# Base stress of a line between unequally wide wet gaps

**Lecturer:** We take a straight line of height $H$ and width $W$, clamped at its foot, with vertical faces. It is long, so all forces and energies are per unit length. The gaps beside it have widths $d_1$ and $d_2$. The liquid has surface tension $\gamma$ and meets the faces at the contact angle $\theta$, with $0\le\theta<\pi/2$. The gas above has pressure $p_0$. We leave out the weight of the liquid.

**Student:** And what does "full" mean, if the liquid surface is curved?

**Lecturer:** A gap is full when its contact lines sit at the top of its faces, at height $H$, and the surface meets the faces there at the angle $\theta$. The surface sags between them and must not reach the floor. That gives a condition, which we work out first.

## Problem 1. Pressure in one full gap

*Find the pressure in a full gap of width $d$, and the largest width for which the surface stays above the floor.*

**Student:** I would start from the Young–Laplace law, but I need a radius. Why should the surface be a circular arc?

**Lecturer:** Without weight, the liquid at rest has one pressure $p$ throughout. The pressure step across the surface is then the same everywhere, and so is the curvature. Along the line the surface is straight, so its cross-section is an arc of one radius $R$.

**Student:** Then the geometry fixes $R$. The tangent at the wall makes the angle $\theta$ with the vertical. The radius drawn to the contact line therefore makes the angle $\alpha=\pi/2-\theta$ with the vertical. Half the gap is $R\sin\alpha=R\cos\theta$, so

$$R=\frac{d}{2\cos\theta}.$$

**Lecturer:** The surface is hollow as seen from the gas, so the liquid has the lower pressure:

$$p_0-p=\frac{\gamma}{R}=\frac{2\gamma\cos\theta}{d}.$$

**Student:** The sag is $R-R\cos\alpha=R(1-\sin\theta)$. It has to be smaller than $H$:

$$\frac{d(1-\sin\theta)}{2\cos\theta}<H,\qquad\text{or}\qquad d<\frac{2H\cos\theta}{1-\sin\theta}.$$

**Lecturer:** Keep that bound. It decides later whether we may send a gap width to infinity.

## Problem 2. The whole sideways pull on one face

*Find the horizontal force with which the liquid in a gap pulls on one face, wetted to the height $h$.*

**Student:** That is pressure times height, $2\gamma\cos\theta\,h/d$. Why is this a separate problem?

**Lecturer:** Because the surface also has a tension, and it ends on the wall. Let us get the total from an energy, without deciding in advance which forces to include.

**Student:** The floor will get in the way. If I widen the gap, I also create more wetted floor.

**Lecturer:** So remove the floor. Put a slab of liquid between two rigid parallel walls, with equal menisci above and below, and take the half above the mirror plane. Its wetted height on each wall is $h$. The pressure on the face and the tension at the upper contact line are those of the gap with a floor.

**Student:** What is the energy of that half?

**Lecturer:** Two parts depend on the shape. The liquid surface has the arc length $\ell=2R\alpha=\alpha d/\cos\theta$ and costs $\gamma\ell$. Wetting the walls gains $\gamma\cos\theta$ per unit area, by Young's law. Up to a constant,

$$E=\frac{\gamma\alpha d}{\cos\theta}-2\gamma\cos\theta\,h.$$

**Student:** When $d$ changes, $h$ changes too, since the amount of liquid is fixed.

**Lecturer:** Yes. The cross-section of liquid is the rectangle $hd$ less the circular segment under the chord:

$$A=hd-\kappa d^2,\qquad \kappa=\frac{\alpha-\sin\theta\cos\theta}{4\cos^2\theta}.$$

With $A$ fixed, $h=A/d+\kappa d$, and therefore

$$\frac{dh}{dd}=-\frac{A}{d^2}+\kappa=-\frac hd+2\kappa.$$

**Student:** Then I differentiate the energy:

$$\frac{dE}{dd}=\frac{\gamma\alpha}{\cos\theta}+\frac{2\gamma\cos\theta\,h}{d}-4\kappa\gamma\cos\theta.$$

The last term is $-\gamma(\alpha-\sin\theta\cos\theta)/\cos\theta$. The parts with $\alpha$ cancel, and I am left with

$$f=\frac{dE}{dd}=\frac{2\gamma\cos\theta\,h}{d}+\gamma\sin\theta.$$

So my answer lacked a term.

**Lecturer:** The energy rises with $d$, so $f$ pulls the walls together. The first term is the pressure difference, spread evenly over the wetted height. The second is the horizontal component of the surface tension. It acts at the contact line and points into the wet gap.

## Problem 3. Net load on a line between two full gaps

*Both gaps are full. Find the sideways load on the line.*

**Student:** Now I have two pressures and two pulls at the top. Does the answer still depend on $\gamma\sin\theta$?

**Lecturer:** Look at the two pulls. Both contact lines are at height $H$, and both angles are $\theta$. The pulls are equal in size and point in opposite directions.

**Student:** So they cancel in force and in moment about the foot. The pressures do not cancel when the widths differ. Per unit area of face the line feels

$$q=2\gamma\cos\theta\left|\frac1{d_1}-\frac1{d_2}\right|.$$

Which way does it lean?

**Lecturer:** The narrower gap has the lower pressure, so the line is pushed toward it.

**Student:** I still object. You dropped the vertical forces at the faces. A vertical force off the mid-plane has an arm of $W/2$, so it can bend the line.

**Lecturer:** Both faces are wetted to the same height at the same angle. Their vertical loads are mirror images about the mid-plane, so the two moments cancel. What remains is an axial load, which belongs to the mean stress and not to the bending stress.

**Student:** And the forces in the corners between face and floor?

**Lecturer:** Their horizontal parts act at the foot, where the arm is zero. Their vertical parts are mirror images again.

## Problem 4. From the load to the peak bending stress

*Find the peak bending stress of the line. Take the gaps at their undeflected widths and use slender-beam theory with linear elasticity.*

**Student:** At height $z$ the material above carries the load $q(H-z)$, with its centre halfway up. So

$$M(z)=\frac{q(H-z)^2}{2}.$$

It is largest at the base, $M(0)=qH^2/2$.

**Lecturer:** Now distribute that moment over the width. Let $x$ run from $-W/2$ to $W/2$. In slender-beam theory the bending stress is linear, $\sigma=kx$.

**Student:** The moment of that stress is

$$M=\int_{-W/2}^{W/2}kx^2\,dx=\frac{kW^3}{12}.$$

At the face $x=W/2$ the stress is $kW/2=6M/W^2$. With the base moment this is $3q(H/W)^2$.

**Lecturer:** Insert $q$ from Problem 3:

$$\boxed{\sigma_{\text{full}}=6\gamma\cos\theta\left(\frac HW\right)^2\left|\frac1{d_1}-\frac1{d_2}\right|}$$

The line leans toward the narrower gap, so its base is in tension on the face toward the wider gap and in compression on the other face.

**Student:** There is no elastic modulus in it. Does stiffness not matter?

**Lecturer:** With the gaps held at their undeflected widths, the load is given, and the moment follows from equilibrium. The modulus enters through the deflection. We compute that in Problem 6, to test the premise.

## Problem 5. One gap runs dry

*Gap 1 is full and gap 2 is empty. Find the peak bending stress caused by the horizontal loads.*

**Student:** This one I can do at once. An empty gap has pressure $p_0$. In the boxed formula I let $d_2\to\infty$, and I get $6\gamma\cos\theta\,(H/W)^2/d_1$.

**Lecturer:** Go back to the bound in Problem 1. Does a full gap of unlimited width satisfy it?

**Student:** No. At fixed $H$ the surface would touch the floor once $d_2$ reached $2H\cos\theta/(1-\sin\theta)$. But the pressure comes out right, so why should I care?

**Lecturer:** The formula was built with a contact line on both faces. The limit keeps the second contact line. The empty gap has none.

**Student:** Then nothing balances the pull $\gamma\sin\theta$ at the top of the wet face.

**Lecturer:** It acts at the full arm $H$. It points into the wet gap, which is also the direction in which the pressure pushes the line. The moments add:

$$M(0)=\frac{\gamma\cos\theta\,H^2}{d_1}+\gamma\sin\theta\,H.$$

**Student:** Multiplying by $6/W^2$ gives

$$\boxed{\sigma_{\text{dry}}=6\gamma\left(\frac HW\right)^2\left(\frac{\cos\theta}{d_1}+\frac{\sin\theta}{H}\right)}$$

Compared with my limit, this is larger by the factor $1+(d_1/H)\tan\theta$. So at $\theta=0$ I would have been right.

**Lecturer:** For the horizontal loads, yes. The vertical loads now act on one wet face and have no mirror image. The problem asks for the stress from horizontal loads, and $\sigma_{\text{dry}}$ is that stress.

**Student:** How much worse is a dry neighbour than a full one?

**Lecturer:** Let gap 1 be the narrower one and divide the two boxed results:

$$\frac{\sigma_{\text{dry}}}{\sigma_{\text{full}}}=\frac{d_2}{d_2-d_1}\left(1+\frac{d_1}{H}\tan\theta\right).$$

The first factor exceeds 1 and grows without bound as the two widths approach each other. For nearly equal gaps, the second full gap removes most of the load.

## Problem 6. How far does the top move?

*Find the deflection of the top for a uniform load $q$ and a pull $t$ at the top. Then find the stiffness for a silicon fin with its height along $[001]$, its width along $[110]$ and its length along $[1\bar10]$.*

**Student:** With both loads the moment is $M(z)=q(H-z)^2/2+t(H-z)$. The curvature is $M/(E'I)$ with $I=W^3/12$. But what is $E'$? Is it Young's modulus?

**Lecturer:** The fin is long, so we set the strain along its length to zero. The faces are free, so the stress across the width is zero in the beam. $E'$ is the ratio of vertical stress to vertical strain under these two conditions.

**Student:** Let me do the deflection first. A curvature at height $z$ turns everything above it, so it moves the top by the arm $H-z$:

$$u=\int_0^H\frac{(H-z)M(z)}{E'I}\,dz=\frac{1}{E'I}\left(\frac{qH^4}{8}+\frac{tH^3}{3}\right)=\frac{3qH^4}{2E'W^3}+\frac{4tH^3}{E'W^3}.$$

**Lecturer:** Now the stiffness. Let the strain be $e$ along $[110]$, zero along $[1\bar10]$ and $g$ along $[001]$. In the cube axes the normal strains are $e/2$, $e/2$ and $g$, and the engineering shear strain in the plane of the first two is $e$. The elastic energy per volume is

$$w=\frac12C_{11}\left(\frac{e^2}{2}+g^2\right)+C_{12}\left(\frac{e^2}{4}+eg\right)+\frac12C_{44}e^2.$$

**Student:** Zero stress across the width means $\partial w/\partial e=0$:

$$\frac{C_{11}+C_{12}+2C_{44}}{2}\,e+C_{12}\,g=0.$$

The vertical stress is $\partial w/\partial g=C_{11}g+C_{12}e$. Eliminating $e$ leaves

$$E'=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}+2C_{44}}.$$

**Lecturer:** The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $E'=$ 145 GPa.

## Problem 7. Silicon fins with pitch walking

*Double patterning has left a row of equal fins whose gaps alternate between $d_0-\delta$ and $d_0+\delta$. The fins have $W=$ 8 nm and $H=$ 40 nm, with $d_0=$ 20 nm and $\delta=$ 1 nm. The rinse is a model liquid with an assumed surface tension of 0.05 N/m and an assumed contact angle of 30°. Find the peak bending stress caused by the horizontal loads with all gaps full, and again when the wide gaps have run dry while the narrow ones are still full.*

**Student:** Pitch walking is a shift of the spacing between fins. Where is it in our formula?

**Lecturer:** The spacing between fin centres alternates between $W+d_0-\delta$ and $W+d_0+\delta$. Neighbouring pitches differ by $2\delta$, and so do neighbouring gaps. Each fin has one narrow and one wide gap beside it.

**Student:** Then the bracket becomes

$$\frac1{d_0-\delta}-\frac1{d_0+\delta}=\frac{2\delta}{d_0^2-\delta^2},$$

and the stress is

$$\sigma_{\text{full}}=12\gamma\cos\theta\left(\frac HW\right)^2\frac{\delta}{d_0^2-\delta^2}.$$

With $\delta=0$ it vanishes.

**Lecturer:** First check that the gaps can be full. In the wide gap the surface sags by 6.06 nm, which is less than the fin height. The narrow gap has the smaller sag.

**Student:** The net pressure is $q=$ 0.434 MPa, and the stress is $\sigma_{\text{full}}=$ 32.6 MPa. Now I want the test you promised. The fins lean, so the gaps do not keep their widths.

**Lecturer:** Use Problem 6 with $t=0$. The load of the undeflected gaps moves each top by 0.0225 nm. Both fins beside a narrow gap lean into it, so at the top that gap loses $2u$ and the wide gap gains $2u$. The half difference $\delta$ grows there by $2u$, which is 4.50 percent of $\delta$.

**Student:** That is below a tenth, and at the foot the change is zero. What about the dry case?

**Lecturer:** The full gap is the narrow one, so $d_1=d_0-\delta=$ 19 nm. The pressure term and the pull at the top now act together:

$$\sigma_{\text{dry}}=6\gamma\left(\frac HW\right)^2\left(\frac{\cos\theta}{d_0-\delta}+\frac{\sin\theta}{H}\right).$$

This is 436 MPa, or 13.4 times the value with all gaps full.

**Student:** And if I had used the limit $d_2\to\infty$?

**Lecturer:** You would have found 342 MPa. The difference of 93.8 MPa is the unbalanced pull at the contact line.

**Student:** The tops must move further now.

**Lecturer:** With $q=2\gamma\cos\theta/d_1$ and $t=\gamma\sin\theta$, the horizontal loads move each top by 0.323 nm. They close the narrow gap at the top by twice that, 3.40 percent of its width.

**Student:** Suppose the process narrows the walk. Which of the two stresses do I gain on?

**Lecturer:** Keep all other values and change $\delta$:

| $\delta$ (nm) | narrow gap (nm) | wide gap (nm) | $\sigma_{\text{full}}$ (MPa) | $\sigma_{\text{dry}}$ (MPa) |
|---|---|---|---|---|
| 0.5 | 19.5 | 20.5 | 16.2 | 427 |
| 1 | 19 | 21 | 32.6 | 436 |
| 2 | 18 | 22 | 65.6 | 455 |

From the first row to the last, $\sigma_{\text{full}}$ grows by a factor of 4.04 and $\sigma_{\text{dry}}$ by a factor of 1.07.

The peak bending stress from the horizontal loads is plotted here against $\delta$, with $W=$ 8 nm, $H=$ 40 nm, $d_0=$ 20 nm, $\gamma=$ 0.05 N/m and $\theta=$ 30° held fixed. With all gaps full it rises from zero, nearly in proportion to $\delta$. With the wide gaps dry it is already large at $\delta=0$ and rises only a little.

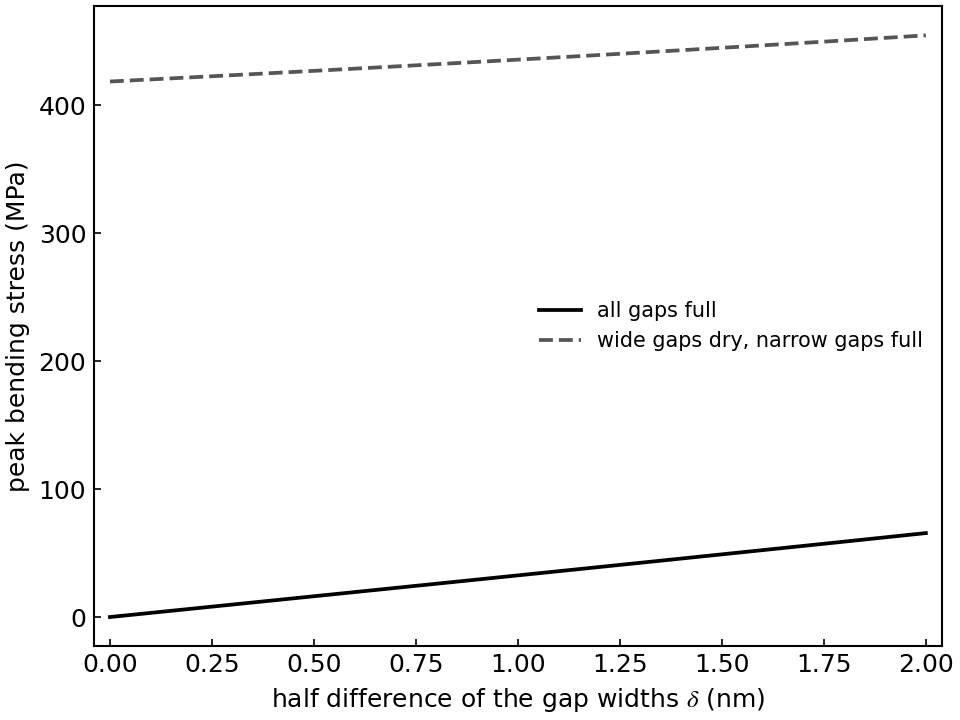

**Student:** So a smaller walk relieves the fins while all gaps are full, but does little once every second gap is dry.

**Lecturer:** The formulas show why. At $\delta=0$ the first stress is zero. The second becomes

$$6\gamma\left(\frac HW\right)^2\left(\frac{\cos\theta}{d_0}+\frac{\sin\theta}{H}\right),$$

which is 419 MPa for this model liquid. Equal gaps remove the stress from unequal widths. The stress from unequal filling remains until neighbouring gaps are full or empty together.